SPECULAR DECAY IN GROWTH WITHOUT INTERLAYER TRANSPORT

1. Statement

If deposited atoms stay on the level on which they land, the fraction of an initially flat surface that has risen by n layers after a mean deposit of Θ layers is the Poisson weight

pₙ = exp(−Θ) Θⁿ/n!,  n = 0, 1, 2, …  (1)

The kinematic specular intensity I, divided by the intensity I₀ of the flat surface at the same momentum transfer and temperature, is

R = I/I₀ = exp[−2Θ(1 − cos φ)],  φ = qd.  (2)

Here q is the wave-vector transfer normal to the surface and d is the layer spacing. Even multiples of π in φ are Bragg points and odd multiples are anti-Bragg points. Between Bragg points R falls monotonically with Θ, without oscillations. It equals exp(−4Θ) at an anti-Bragg point and exp(−2Θ) halfway between anti-Bragg and Bragg.

The premises are these.

P1. The beam is uniform and steady, every atom sticks, and each level receives atoms in proportion to its exposed area. After a time t the deposit is Θ = Ft, with the flux F in layers per second.

P2. Atoms may move along a level but cross no step, upward or downward.

P3. Atoms occupy sites of the substrate lattice, without buried vacancies or overhangs.

P4. The starting surface is flat.

P5. The wave is scattered once, and every full layer has the same scattering amplitude f. Absorption is taken to zero after the sum over the crystal has been formed.

P6. Amplitudes add coherently over an area large enough to contain the levels in the proportions pₙ. Scattering with nonzero in-plane wave-vector transfer is not counted.

2. Question and answers

The wiring metal copper is deposited on Cu(001), and the growth is treated as a model that obeys P1 to P6. In a face-centred cubic lattice of cube edge a, the (001) layers are d = a/2 apart. With q = 2πL/a the phase is φ = πL, so that L = 1 is an anti-Bragg point and L = 2 is a Bragg point.

The reference measurement is made halfway between them, at L = 3/2 and φ = 3π/2. The temperature is 293 K, the flux is 0.01 layers per second and the time is 150 s. Then Θ = 1.50 and R = 0.0498.

One condition at a time is now changed, and the run is repeated for the same time. In which direction, and by how much, does the normalised intensity move? A prime marks the changed run, and the response is defined as Δ = ln(R′/R). The model gives the following answers.

Change 1. The flux is raised by 10 %. The signal falls: Δ = −0.300, R′/R = 0.741.

Change 2. L is raised by δL = 0.05, toward the Bragg point. The signal rises: Δ = +0.469, R′/R = 1.60.

Change 3. L is moved to the anti-Bragg point. The signal falls: Δ = −3, R′/R = 0.0498.

Change 4. The temperature is raised by δT = 100 K at fixed q and fixed arrival rate of atoms per unit area. The signal rises: Δ = +0.0135, R′/R = 1.014.

Change 5. Atoms diffuse faster along the levels but still cross no step. The signal is unchanged: Δ = 0.

Change 6. The starting surface already carries half a layer of islands one atom high. The signal falls: Δ = −0.693, R′/R = 1/2.

Change 7. Atoms cross steps so freely that each layer is completed before the next begins. The signal rises: Δ = +2.31, R′/R = 10.0.

Change 8. The deposit is replaced by a model film whose scattering amplitude is smaller than the substrate's by an assumed fraction η = 0.01. The signal falls: Δ = −0.0117, R′/R = 0.988.

3. Proof of the decay law

Let θₙ be the coverage of layer n, with θₙ = 1 for the substrate layers n ≤ 0. By P3 the exposed fraction of level n is pₙ = θₙ − θₙ₊₁. By P1 and P2, layer n + 1 grows from the atoms that land on level n, so dθₙ₊₁/dΘ = pₙ. Subtracting the equations of two adjacent layers gives

dpₙ/dΘ = pₙ₋₁ − pₙ,  with p₋₁ = 0.  (3)

The weights (1) satisfy (3), as differentiation shows, and they meet the flat initial condition p₀ = 1. Their mean height is Θ.

Give layer n the phase factor zⁿ, where z = exp(iφ); the opposite sign convention conjugates the amplitudes and leaves the intensity unchanged. By P5 and P6 the specular amplitude is S = f Σₙ θₙzⁿ. The coverage θₙ is the sum of all pₘ with m ≥ n, so the crystal can be regrouped into columns that end at level m. Away from the Bragg points, the geometric series over n ≤ m for one such column equals zᵐ z/(z − 1). Hence

S = S₀G,  S₀ = fz/(z − 1),  G = Σₘ pₘzᵐ.  (4)

S₀ is the amplitude of the flat surface, and therefore R = |G|². Multiplying (3) by zⁿ and summing over n gives dG/dΘ = (z − 1)G, with the solution

G(Θ) = G(0) exp[−Θ(1 − cos φ)] exp(iΘ sin φ).  (5)

P4 sets G(0) = 1, and the squared modulus of (5) is (2). The slope dR/dΘ = −2(1 − cos φ)R is negative between Bragg points, which excludes oscillations.

For small changes of Θ and φ, the differential of (2) is

δ ln R = −2(1 − cos φ) δΘ − 2Θ sin φ δφ.  (6)

At the reference point cos φ = 0 and sin φ = −1, so z = −i and

δ ln R = −2 δΘ + 2Θ δφ.  (7)

4. The responses

Change 1: higher flux

Reasoning. Each added increment of deposit removes the same fraction of the remaining intensity. More deposit in the same time therefore lowers R, by 2 units of ln R per extra layer.

Calculation. The deposit becomes Θ′ = 1.65. Since ln R is linear in Θ, the finite response is Δ = −2(Θ′ − Θ) = −0.300, and R′ = 0.0369. The flux enters (2) through the product Ft, so shortening the run to restore Θ also restores R.

Change 2: a step toward the Bragg point

Reasoning. Nearer the Bragg point adjacent levels scatter more nearly in phase, so the same height distribution cancels less of the amplitude and R rises. With δφ = π δL, equation (7) predicts Δ ≈ 2πΘ δL = 0.471. By (6) the sensitivity of ln R to φ is proportional to sin φ and has its greatest magnitude at the halfway points.

Calculation. Since cos(3π/2 + δφ) = sin δφ, equation (2) gives

Δ = 2Θ sin(π δL) = 0.469.  (8)

The response is odd in δL: an equal step toward the anti-Bragg point lowers ln R by the same amount.

Change 3: the anti-Bragg point

Reasoning. Adjacent levels now scatter in opposition instead of in quadrature. The factor 1 − cos φ rises from 1 to 2, so the decay rate doubles and the normalised intensity is squared.

Calculation. R′ = exp(−4Θ) = 0.00248 and Δ = −2Θ = −3. The time in which the intensity falls by a factor e shortens from 1/(2F) = 50 s to 1/(4F) = 25 s.

Change 4: higher temperature

The linear expansion coefficient of copper at 293 K is α = 16.5 ppm/K (compiled value, Kaye and Laby). The model takes every lattice length to grow by the factor 1 + ε, with ε = α δT = 0.00165, and keeps P2 at both temperatures. A thermal attenuation common to all layers is part of f and cancels in R.

Reasoning. Expansion acts in two ways. The larger spacing raises φ by φε at fixed q, which moves the measurement toward the Bragg point and raises R. The larger area per site means that the same number of atoms makes more layers, δΘ ≈ 2Θε, which lowers R. In (7) the first effect contributes 3πΘε and the second −4Θε. Since 3π > 4 the signal rises, by Δ ≈ (3π − 4)Θε = 0.01343.

Calculation. Inserting Θ′ = Θ(1 + ε)² and φ′ = (3π/2)(1 + ε) in (2) gives

Δ = 2Θ{1 − (1 + ε)²[1 − sin(3πε/2)]} = 0.01349.  (9)

The sign depends on which halfway point is used. At L = 1/2 the reference intensity R is the same, but sin φ = +1 and expansion moves the measurement toward the anti-Bragg point. Both effects then lower R: equation (6) gives Δ ≈ −(π + 4)Θε = −0.01768, and equation (2) gives −0.01771.

Change 5: faster diffusion along the levels

Reasoning. A hop within a level changes the size, shape and number of the islands but leaves the number of atoms in each layer as it was. The specular amplitude depends on those numbers and not on lateral positions, so no response is expected.

Calculation. The hopping rate appears neither in the rate equation (3) nor in the amplitude (4). Thus G′ = G and Δ = 0 for any hopping rate at which P2 and P6 hold.

Change 6: a rough start

Reasoning. Each starting level grows its own Poisson distribution, displaced by its starting height. All these distributions lose amplitude at the same rate, so the initial roughness multiplies R by a constant. Two equal areas that scatter in quadrature give half the intensity of a flat surface, and R should be halved.

Calculation. P4 is replaced by p₀ = p₁ = 1/2, and Θ counts the new deposit. Then G(0) = (1 + z)/2, and (5) gives

R′ = ½(1 + cos φ) exp[−2Θ(1 − cos φ)].  (10)

At the reference point R′ = 0.0249 and Δ = −ln 2. The slope of ln R against time is unchanged.

Change 7: free interlayer transport

Reasoning. If each layer is completed before the next begins, at most two adjacent levels are exposed. At the halfway point their amplitudes are in quadrature and cannot cancel, so R′ is at least 1/2. The reference value lies below 1/2, and the signal must rise.

Calculation. P2 is dropped, so (3) no longer applies, while (4) still holds. Write Θ = N + x with N a whole number and 0 ≤ x < 1. Levels N and N + 1 have the exposed fractions 1 − x and x, so G = zᴺ(1 − x + xz) and

R′ = 1 − 2x(1 − x)(1 − cos φ).  (11)

At the halfway point this oscillates between 1 and 1/2 with a period of one layer. The reference deposit has x = 1/2, which gives R′ = 1/2 and Δ = 2Θ − ln 2 = 2.31.

At the halfway point the sign is positive for every Θ > 0. For Θ ≥ 1 this follows from exp(−2Θ) < 1/2. For Θ < 1, R′ = 1 − 2Θ + 2Θ² is the second-order Taylor polynomial of exp(−2Θ), and the remainder of that expansion is negative. The two growth modes therefore begin to separate in third order, with R′ − R ≈ 4Θ³/3 at small Θ.

Change 8: a film that scatters less

The film keeps the lattice and the height distribution (1), but its layers have the amplitude (1 − η)f with η real. By (4) the deposit contributes S₀(G − 1) to the amplitude, and this part is multiplied by 1 − η. Hence

S′/S₀ = η + (1 − η)G,  (12)

where G = exp(−Θ) exp(−iΘ) at the reference phase.

Reasoning. The factor 1 − η lowers ln R by about 2η. The added constant η interferes with G and changes ln R by about 2η Re G/|G|² = 2η exp(Θ) cos Θ. At the reference deposit G is nearly in quadrature with this constant, and exp(Θ) cos Θ = 0.317 is less than 1. The loss prevails, with Δ ≈ 2η[exp(Θ) cos Θ − 1] = −0.0137. The bracket changes sign at Θ = 1.29, and for thinner deposits the first-order response is positive.

Calculation. The squared modulus of (12) is

R′ = η² + 2η(1 − η) exp(−Θ) cos Θ + (1 − η)² exp(−2Θ),  (13)

which gives R′ = 0.0492 and Δ = −0.0117. Once (1 − η) exp(−Θ) has fallen below 2η, the difference R′ − η² is positive where Θ is an even multiple of π and negative where it is an odd multiple. The intensity then performs a damped oscillation about η², although no atom crosses a step. The absence of oscillations in (2) thus rests on the equal amplitudes of P5 as well as on P2.

Dropping P2 in (11) and the equal amplitudes of P5 in (13) breaks the decay law (2) in different ways, as the plot of the three intensities against Θ at L = 3/2 shows. On the logarithmic scale (2) is a straight line, whereas free interlayer transport makes the intensity oscillate between 1 and 1/2 with a period of one layer. The film with η = 0.01 stays close to the straight line at the reference deposit Θ = 1.50, but later falls below it and then crosses it to level off toward η² = 1.00 × 10⁻⁴, with an oscillation so strongly damped that it appears only as a shallow ripple.

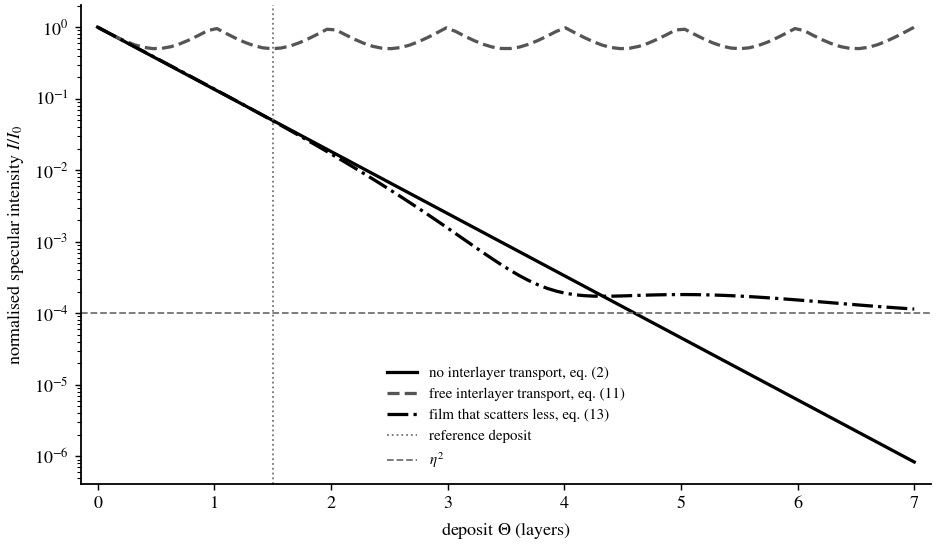

5. Consequence for reading the deposit from the decay

At the nominal halfway point, equation (2) converts a measured R′ into an apparent deposit −½ ln R′. A response Δ that goes unrecognised shifts this reading from the reference value Θ by the fraction −Δ/(2Θ). The shift is −0.450 % for the temperature rise of change 4. For the offset of change 2 it is −sin(π δL), or −15.6 %.

At the nominal anti-Bragg point the apparent deposit is −¼ ln R′. The same offset δL there replaces 1 − cos φ = 2 by 2cos²(π δL/2), so the reading shifts by −sin²(π δL/2), or −0.616 %. An error in L thus enters the inferred deposit in first order at the halfway point and in second order at the anti-Bragg point.